The linear transfer-length method with contacts of finite length

Premises and conventions

A conducting sheet is patterned into an electrically isolated strip of width W. Rectangular metal contacts lie on the strip in a row. Each covers the full width and has the length L along the strip, and neighbouring contacts are separated by gaps of various lengths d, counted from edge to edge. Such a strip with its contacts is called a pattern. A steady current I₀ is passed between two neighbouring contacts while the others are left unconnected, and R(d) is the voltage between the two metals divided by I₀. The problems below derive R(d) and invert it for the contact resistivity. They rest on five premises.

P1. The sheet has no thickness and obeys Ohm's law locally: the current per unit width is minus the gradient of the potential divided by the sheet resistance, whose unit is Ω. Potential means the electrochemical potential of the electrons divided by their charge.

P2. The interface between metal and sheet is linear and uniform. The current per unit area that crosses it at a point is the potential difference at that point divided by the specific contact resistivity ρ_c, whose unit is Ω cm².

P3. Each metal is an equipotential, and R contains no resistance of leads.

P4. All contacts of a pattern have the same L and ρ_c, and nothing varies across the width.

P5. The sheet resistance has one value, R_sh, in the gaps and under the contacts.

Problem 7 relaxes P5. A prime denotes the derivative with respect to position, and δ denotes a change taken to first order.

Problem 1. The equations under a contact

Consider the contact through which the current leaves the sheet. Let x run from its front edge, x = 0, which faces the gap, to its far edge, x = L. Let I(x) be the current in the sheet in the direction of increasing x, and V(x) the potential of the sheet relative to the metal. Find the differential equations for I and V, their boundary conditions and their characteristic length.

Solution. A thin slice of length Δx has the resistance R_sh Δx/W along the strip. By P1 the potential falls across it by I times this resistance, so

V′ = −(R_sh/W) I.   (1)

The same slice touches the metal over the area W Δx. By P2 it passes the current V W Δx/ρ_c to the metal, and conservation of charge takes this amount from the current in the sheet:

I′ = −(W/ρ_c) V.   (2)

Differentiating (1) and inserting (2) gives

V″ = V/L_T²,   L_T = √(ρ_c/R_sh).   (3)

The current obeys the same equation. The length L_T is the transfer length.

The whole current arrives at the front edge through the sheet. The part of the pattern beyond the far edge has no terminal, so no steady current crosses x = L. Hence

I(0) = I₀,   I(L) = 0.   (4)

The parameters combine into a reduced contact length and a resistance:

u = L/L_T,   R₀ = R_sh L_T/W = √(ρ_c R_sh)/W.   (5)

Problem 2. The resistance of one contact

(a) Solve the equations of Problem 1 and find the contact resistance, defined as R_c = V(0)/I₀. (b) Show that the power dissipated under and in the contact is I₀²R_c, and find the share that falls on the interface.

Solution. (a) The solutions of I″ = I/L_T² that vanish at x = L are the multiples of sinh[(L − x)/L_T]. The condition at x = 0 fixes the factor:

I(x) = I₀ sinh[(L − x)/L_T]/sinh u.   (6)

By (2), V = −(ρ_c/W) I′. Since ρ_c/(W L_T) = R₀, this is

V(x) = I₀R₀ cosh[(L − x)/L_T]/sinh u.   (7)

At the front edge,

R_c = R₀ coth u = (R_sh L_T/W) coth(L/L_T).   (8)

(b) Per unit length, the sheet dissipates (R_sh/W) I² and the interface dissipates (W/ρ_c) V². Substitute t = (L − x)/L_T. The integrals of sinh²t and cosh²t from 0 to u are ½(sinh u cosh u − u) and ½(sinh u cosh u + u), so the two powers are

P_sheet = ½ I₀²R₀ (coth u − u/sinh²u),

P_interface = ½ I₀²R₀ (coth u + u/sinh²u).

Their sum is I₀²R₀ coth u = I₀²R_c. Thus R_c includes the resistance of the sheet beneath the metal as well as that of the interface. The share of the interface is

f = (1 + s)/2,   s(u) = 2u/sinh 2u.   (9)

The reciprocal of s is a power series in u² that starts with 1 and has positive coefficients. Therefore s falls monotonically from 1 to 0 as u grows from 0 to infinity, and f falls from 1 to 1/2. A second meaning of s follows from differentiating ln tanh u, and is needed in Problems 5 and 7:

δ ln tanh u = s(u) δ ln u.

Problem 3. Short and long contacts

(a) Find R_c and the distribution of the current over the interface for L ≪ L_T. (b) Do the same for L ≫ L_T. (c) How long must a contact be for R_c to exceed its long-contact limit by no more than a fraction ε?

Solution. (a) Because R₀ = u ρ_c/(WL), equation (8) can be written as

R_c = [ρ_c/(WL)] u coth u.   (10)

The expansion u coth u = 1 + u²/3 + O(u⁴), with u² = R_sh L²/ρ_c, gives

R_c = ρ_c/(WL) + R_sh L/(3W) + …,   (11)

where the next term is of order u⁴ relative to the first. The leading term is the resistivity divided by the contact area. The second is one third of the end-to-end resistance of the sheet under the metal.

The current density through the interface is j = V/ρ_c. By (7) its values at the two edges have the ratio j(0)/j(L) = cosh u. This tends to 1 for small u, so a short contact carries its current uniformly.

(b) For u → ∞ at fixed x, equation (6) becomes I(x) = I₀ exp(−x/L_T). The current passes into the metal over a distance of order L_T from the front edge, and R_c tends to R₀ = ρ_c/(W L_T). A long contact therefore has the resistance that an interface of area W L_T would have under a uniform current. The approach to this limit follows from writing coth u in exponentials:

R_c = R₀ {1 + 2/[exp(2u) − 1]}.   (12)

At fixed ρ_c, R_sh and W, the resistance decreases with L and stays above R₀.

(c) By (12), R_c ≤ (1 + ε)R₀ is equivalent to

L ≥ ½ L_T ln(1 + 2/ε).   (13)

For ε = 0.01 the contact must be at least 2.65 transfer lengths long.

Problem 4. The resistance between two contacts

(a) Find R(d). (b) Interpret its slope, its intercept at d = 0 and the point at which its extension meets R = 0. (c) Obtain ρ_c from these quantities for long contacts, and find the error made if the same formula is applied to contacts of finite length.

Solution. (a) No current leaves the sheet in the gap, so I = I₀ there, and (1) gives the voltage I₀R_sh d/W across it. The contact through which the current leaves adds I₀R_c. The contact through which it enters is the mirror image of that one with the current reversed. Equations (1) and (2) are linear, so reversing the current reverses V, and this metal lies above the sheet at its front edge by I₀R_c. The three voltages add, and with (8)

R(d) = R_sh d/W + 2(R_sh L_T/W) coth(L/L_T).   (14)

This is the resistance of the linear transfer-length pattern under P1 to P5, for any positive L and d.

(b) Equation (14) is a straight line, R = a + bd. Its slope b and intercept a give

R_sh = bW,   R_c = a/2.   (15)

Here R_c belongs to one contact, and the intercept contains two of them. The product R_cW = √(ρ_c R_sh) coth u does not depend on the width and is quoted in Ω mm. Extended to negative d, the line meets R = 0 at

d₀ = −a/b = −2ℓ,   ℓ = R_cW/R_sh = L_T coth(L/L_T).   (16)

The length ℓ is the length of bare sheet that has the same resistance as one contact. Since coth u > 1, it exceeds L_T.

(c) For L ≫ L_T, coth u tends to 1 and the line meets R = 0 at d = −2L_T. Then ρ_c = R_sh L_T² becomes R_c²W²/R_sh. For arbitrary L, call this combination the apparent resistivity:

ρ_app = R_c²W²/R_sh = R_sh ℓ².   (17)

Inserting ℓ from (16) gives

ρ_app/ρ_c = coth²u = 1 + 1/sinh²u.   (18)

The long-contact formula thus overestimates ρ_c at every finite length. The relative excess is at most ε when sinh u ≥ 1/√ε, which for ε = 0.01 requires L ≥ 3.00 L_T. For u ≪ 1 the ratio grows as 1/u², and ρ_app tends to ρ_c²/(R_sh L²), which depends on the size of the contact. Equation (14) is linear in d for every L, so the straightness of the line is no evidence that the contacts are long.

Problem 5. Inversion for a contact of any length

The quantities a, b, W and L are known and positive. (a) Show that they determine ρ_c uniquely. (b) Find upper bounds on ρ_c, and a test of the long-contact formula that needs no prior knowledge of L_T. (c) Find how ρ_c responds to small changes of a and b.

Solution. (a) The line gives ℓ = a/(2b). Dividing L by the expression for ℓ in (16) yields

u tanh u = q,   q = L/ℓ = 2bL/a.   (19)

The right side is known. The left side is a product of two positive increasing functions and rises continuously from 0 to infinity, so there is one positive root u and no other. From it,

L_T = L/u,   ρ_c = R_sh L²/u².   (20)

(b) For u > 0 both tanh u < 1 and tanh u < u hold. Equation (19) then gives u > q and u > √q. Inserted into (20), these inequalities become

ρ_c < R_c²W²/R_sh   and   ρ_c < R_cWL.

By (18) the first bound is approached for long contacts, and by (10) the second is approached for short ones. Moreover, u > q turns (18) into

0 < ρ_app/ρ_c − 1 < 1/sinh²q.   (21)

The right side contains known quantities alone. If sinh q ≥ 1/√ε, the long-contact formula is correct to within the fraction ε.

(c) At fixed L, δ ln u = −δ ln L_T. Taking the logarithm of ℓ = L_T/tanh u and using the derivative found in Problem 2 gives

δ ln ℓ = (1 + s) δ ln L_T.

Also δ ln ℓ = δ ln a − δ ln b, and at fixed W, δ ln ρ_c = δ ln b + 2 δ ln L_T. Eliminating L_T leaves

δ ln ρ_c = p δ ln a − (p − 1) δ ln b,   p = 2/(1 + s).   (22)

Comparison with (9) shows that p = 1/f: the sensitivity to the intercept is the reciprocal of the share of the power dissipated in the interface. For short contacts p tends to 1 and the slope drops out, in agreement with ρ_c = R_cWL. For long contacts p tends to 2, in agreement with ρ_c = a²W/(4b).

Problem 6. Fitting the line

Resistances R_i are read at N gaps d_i, not all equal. The readings have independent errors of zero mean and common standard deviation σ, and the lengths d_i, L and W are taken to be free of error. Find the least-squares values of a and b, their standard deviations, and the standard deviation of ρ_c to first order in σ.

Solution. Let d_m and R_m be the means of the gaps and of the readings, and let S = Σ(d_i − d_m)². Setting the derivatives of Σ(R_i − a − b d_i)² with respect to a and b to zero gives

b = Σ(d_i − d_m)R_i/S,   a = R_m − b d_m.   (23)

Both R_m and b are linear in the readings. Their variances are σ²/N and σ²/S. Their covariance is σ²Σ(d_i − d_m)/(NS), which vanishes by the definition of d_m. The variances of the two terms of a therefore add:

σ_b = σ/√S,   σ_a = σ √(1/N + d_m²/S).   (24)

The errors of a and b are correlated, because a contains b. To use (22), express it through the uncorrelated pair by means of δa = δR_m − d_m δb:

δρ_c/ρ_c = (p/a) δR_m − [p d_m/a + (p − 1)/b] δb.

The standard deviation σ_ρ of the resistivity then follows from

(σ_ρ/ρ_c)² = σ² {p²/(N a²) + [p d_m/a + (p − 1)/b]²/S}.   (25)

Since p > 1, both terms in the square bracket are positive. Shifting all gaps to smaller values lowers d_m without changing S, and so reduces σ_ρ.

Problem 7. A different sheet resistance under the metal

Replace P5 by the premise that the sheet resistance is R_sh in the gaps and has another uniform value, R_sk, under the contacts. (a) Find R(d), and show that the line R(d) of one pattern no longer determines ρ_c. (b) Show that the lines of two patterns A and B with contact lengths L_A > L_B, and with the same W, ρ_c and R_sk, do determine it. (c) Find the response of the results to errors of the two intercepts.

Solution. (a) Problems 1 to 3 involve the sheet under the metal alone, so they hold with R_sk in place of R_sh. The potential and the current are continuous at the front edge, and the voltage across the gap is unchanged. Hence

R(d) = R_sh d/W + 2(R_sk L_T/W) coth(L/L_T),   L_T = √(ρ_c/R_sk).   (26)

Equation (15) still gives R_sh and R_c. The line now meets R = 0 at d₀ = −2(R_sk/R_sh) L_T coth u, and the apparent resistivity is ρ_app = ρ_c (R_sk/R_sh) coth²u. Even for long contacts it differs from ρ_c by the factor R_sk/R_sh.

The intercept is a single number that depends on two unknowns. For any positive trial value of L_T, the pair

R_sk = aW tanh(L/L_T)/(2L_T),   ρ_c = R_sk L_T²   (27)

reproduces the same line. The line R(d) of one pattern therefore leaves ρ_c undetermined.

(b) In the ratio of the two intercepts the factor R_sk L_T/W cancels:

r = a_B/a_A = tanh(L_A/L_T)/tanh(L_B/L_T).   (28)

Write s_A = s(L_A/L_T) and s_B = s(L_B/L_T). Logarithmic differentiation gives

δ ln r = (s_B − s_A) δ ln L_T.   (29)

The function s decreases and L_A > L_B, so s_B − s_A is positive and r increases with L_T. It tends to 1 for L_T → 0 and to L_A/L_B for L_T → ∞. Any ratio between these limits fixes one value of L_T, and (27), applied to either pattern, then gives R_sk and ρ_c.

(c) For pattern A, (27) gives δ ln R_sk = δ ln a_A − (1 + s_A) δ ln L_T and δ ln ρ_c = δ ln R_sk + 2 δ ln L_T. With (29) and δ ln r = δ ln a_B − δ ln a_A, these become

δ ln R_sk = [(1 + s_B) δ ln a_A − (1 + s_A) δ ln a_B]/(s_B − s_A),   (30)

δ ln ρ_c = [(1 − s_A) δ ln a_B − (1 − s_B) δ ln a_A]/(s_B − s_A).   (31)

The two intercepts come from separate readings, so their contributions add in quadrature. If both contacts are long, s_A and s_B tend to 0 and both errors grow without bound. If both are short, s_A and s_B tend to 1 and the error of R_sk grows without bound. To separate R_sk from ρ_c, the two lengths must be chosen so that s_B − s_A stays away from zero, as it does when L_A is much larger than L_T and L_B is comparable to L_T or smaller.

Problem 8. Ti/Al contacts on an AlGaN/GaN electron gas

In a model of Ti/Al contacts on an AlGaN/GaN heterostructure, the sheet is the two-dimensional electron gas, the equipotential metal is the Ti/Al stack, and ρ_c describes the whole path between the stack and the gas. Premises P1 to P4 are assumed. Two patterns of width W = 100 μm share the same sheet and interface parameters. Pattern A has contacts of length L_A = 20 μm, and pattern B has L_B = 1 μm. The readings below are invented for the model and have an assumed standard deviation σ = 0.1 Ω, so the results are properties of the model.

Gap d (μm): 5, 10, 15, 20, 25
R of pattern A (Ω): 34.6, 56.9, 79.5, 102.1, 124.4
R of pattern B (Ω): 41.3, 64.0, 86.4, 108.8, 131.5

(a) Fit both lines and apply the long-contact formula. (b) Assuming P5, extract L_T and ρ_c from each pattern with the finite length taken into account. (c) Test P5 against the readings. (d) Describe the current distribution in pattern B, and find the shortest contact whose resistance exceeds the long-contact limit by no more than the fraction ε = 0.01.

Solution. (a) The gaps have d_m = 15 μm and S = 250 μm². Equations (23) and (15) to (17) give the following values.

Slope b: 4.496 Ω/μm for A, 4.504 Ω/μm for B
Intercept a: 12.06 Ω for A, 18.84 Ω for B
Sheet resistance R_sh: 449.6 Ω for A, 450.4 Ω for B
R_cW: 0.603 Ω mm for A, 0.942 Ω mm for B
Distance −d₀ = 2ℓ: 2.68 μm for A, 4.18 μm for B
ρ_app: 8.09 × 10⁻⁶ Ω cm² for A, 1.97 × 10⁻⁵ Ω cm² for B

By (24), each intercept has the standard deviation 0.10 Ω and each sheet resistance 0.63 Ω. The two sheet resistances agree within the standard deviation of their difference. The apparent resistivities differ by a factor of 2.44, although the interface is the same.

(b) For pattern A, q = 14.9. By (21) the relative excess of ρ_app over ρ_c is below ε; the bound itself is 4.5 × 10⁻¹³. The line of this pattern therefore meets R = 0 at −2L_T to all figures shown, and (19) and (20) give

L_T = 1.34 μm,   ρ_c = 8.09 × 10⁻⁶ Ω cm².

With p = 2, equation (25) gives a relative standard deviation of 1.9% for ρ_c.

For pattern B, q = 0.478, which fails the test of Problem 5. The root of (19) is u = 0.752, and (20) gives

L_T = 1.33 μm,   ρ_c = 7.97 × 10⁻⁶ Ω cm².

Here p = 1.17, and the relative standard deviation is 0.68%. The two values of ρ_c agree within the standard deviation of their difference. The factor coth²u = 2.47 of (18) thus accounts for the discrepancy in (a). The short-contact formula also overestimates the resistivity of pattern B: it gives R_cWL = 9.42 × 10⁻⁶ Ω cm², too large by the factor u coth u = 1.18.

(c) The line of pattern A by itself cannot test P5. Consider a second model with R_sk = R_sh/2 and with twice the resistivity extracted from A. It has the same product ρ_c R_sk and twice the transfer length. By (26) its intercept for pattern A is 12.06 Ω, within σ_a of the fitted one. Its intercept for pattern B is 33.8 Ω instead of the fitted 18.8 Ω, so the short contacts exclude it.

Now leave R_sk free. The ratio of the fitted intercepts is r = 1.562, which lies between 1 and L_A/L_B. Equation (28) has the root L_T = 1.32 μm, and (27) gives

R_sk = 457 Ω,   ρ_c = 7.95 × 10⁻⁶ Ω cm².

With s_B − s_A = 0.699, equations (30) and (31) give a standard deviation of 10 Ω for R_sk and a relative standard deviation of 0.88% for ρ_c. The value of R_sk differs from both values of R_sh in (a) by less than its own standard deviation. The readings are consistent with P5, and hence with (14).

(d) Take the values of pattern B from (b), whose resistivity has the smaller standard deviation of the two. The current density through the interface is cosh u = 1.30 times as large at the front edge as at the far edge, and by (9) the interface dissipates 85% of the power of the contact. The long-contact limit is R₀W = √(ρ_c R_sh) = 0.599 Ω mm, and the contacts of pattern B exceed it by the factor coth u = 1.57. By (13), a Ti/Al contact of this model comes within the fraction ε = 0.01 of that limit when its length is at least 3.53 μm.

The bend of R_cW from the short-contact limit ρ_c/L to the long-contact limit R₀W lies near L = L_T, where the two limits cross and the full result (8) exceeds both. The curves are drawn against the contact length for the values of pattern B, ρ_c = 7.97 × 10⁻⁶ Ω cm² and R_sh = 450.4 Ω, and the points are the values of R_cW from the two fitted intercepts. Pattern A, at 20 μm, lies on the plateau, while pattern B, at 1 μm, lies in the bend, where neither limit is accurate.

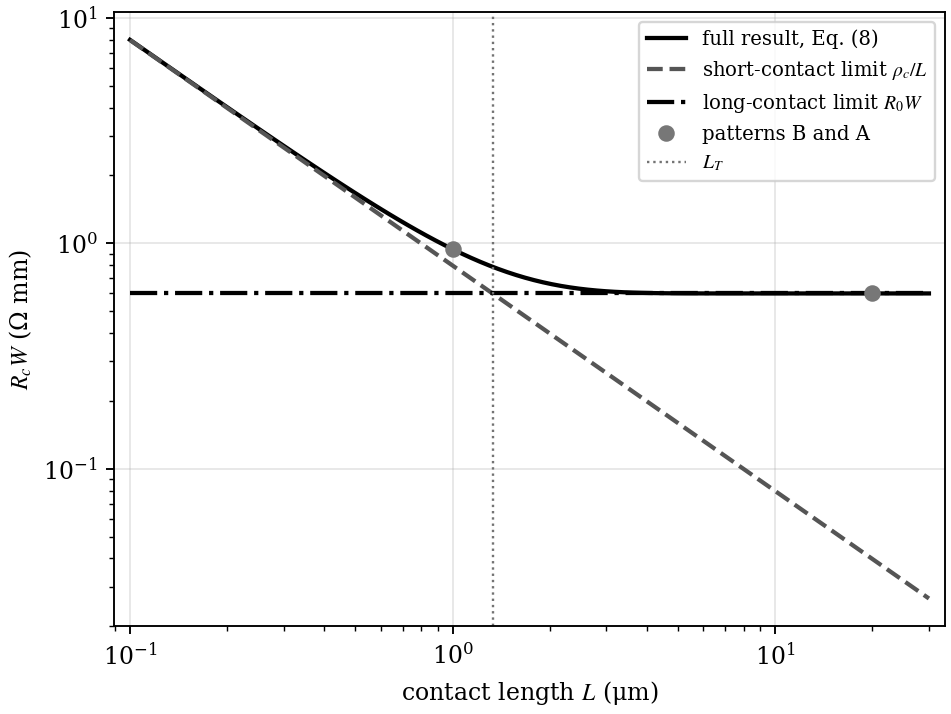

